A foreign atom dissolved in a silicon crystal can move with two kinds of helper: an extra atom squeezed between the regular sites, or an empty site. Three model dopants, A, B and C, differ only in how much of their normal mobility comes from the extra atoms. Call that share $f$. It can be recovered from the shape of each curve.

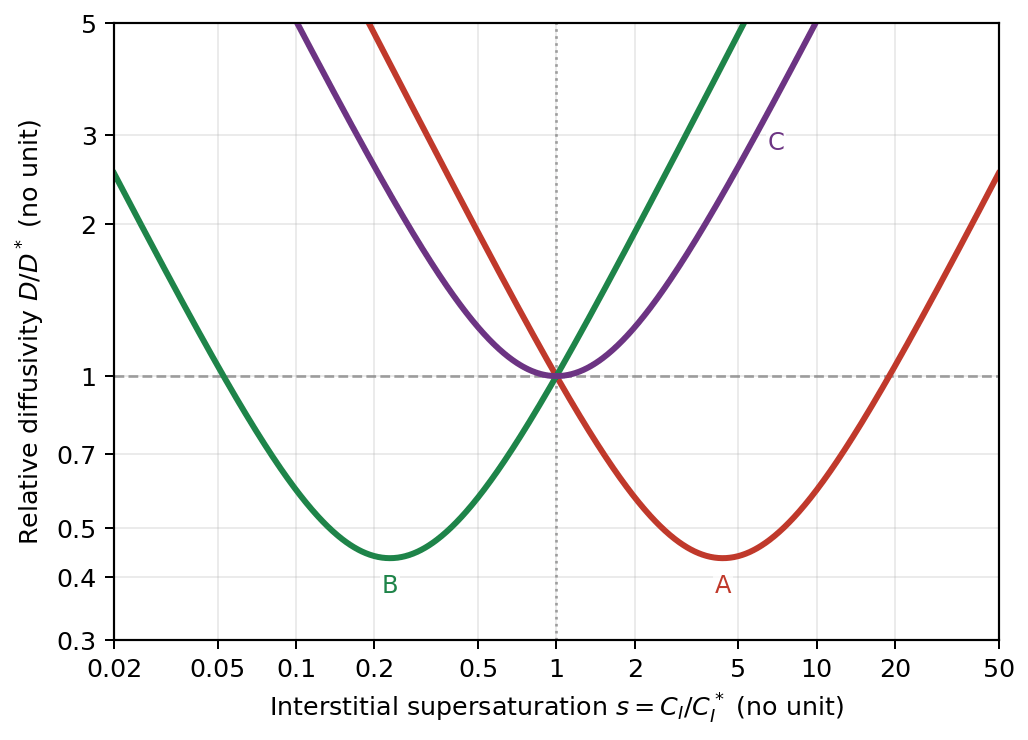

Moving right means more extra atoms: $s$ times their equilibrium number. Extra atoms and empty sites annihilate in pairs and are created in pairs. Once the two processes balance, $s$ times more of one means $s$ times fewer of the other. With few dopant atoms paired with a helper at any moment, the diffusivity $D$, relative to its equilibrium value $D^*$, is

$$\frac{D}{D^*}=fs+\frac{1-f}{s}.$$

Follow the red curve from the centre down through its valley and up again to the dashed line. The dopant is back at its normal speed, but the helpers have exchanged roles: the extra atoms now contribute exactly what the empty sites did at the start. So $fs=1-f$, or

$$f=\frac{1}{1+s}.$$

Read $s$ at that second crossing, add one and take the reciprocal. Extra atoms carry only about 5% of A's normal diffusivity.

The green valley is just as deep, so depth alone cannot tell A from B. The side on which the valley lies can. B's second crossing is to the left of the centre, and the same recipe gives a share of about 95%.

The purple curve meets the dashed line only once, at its lowest point. Its two crossings have merged at $s=1$, so $f=1/2$. For this evenly served dopant, any shift in the balance of helpers speeds diffusion up: what one route loses, the other more than repays.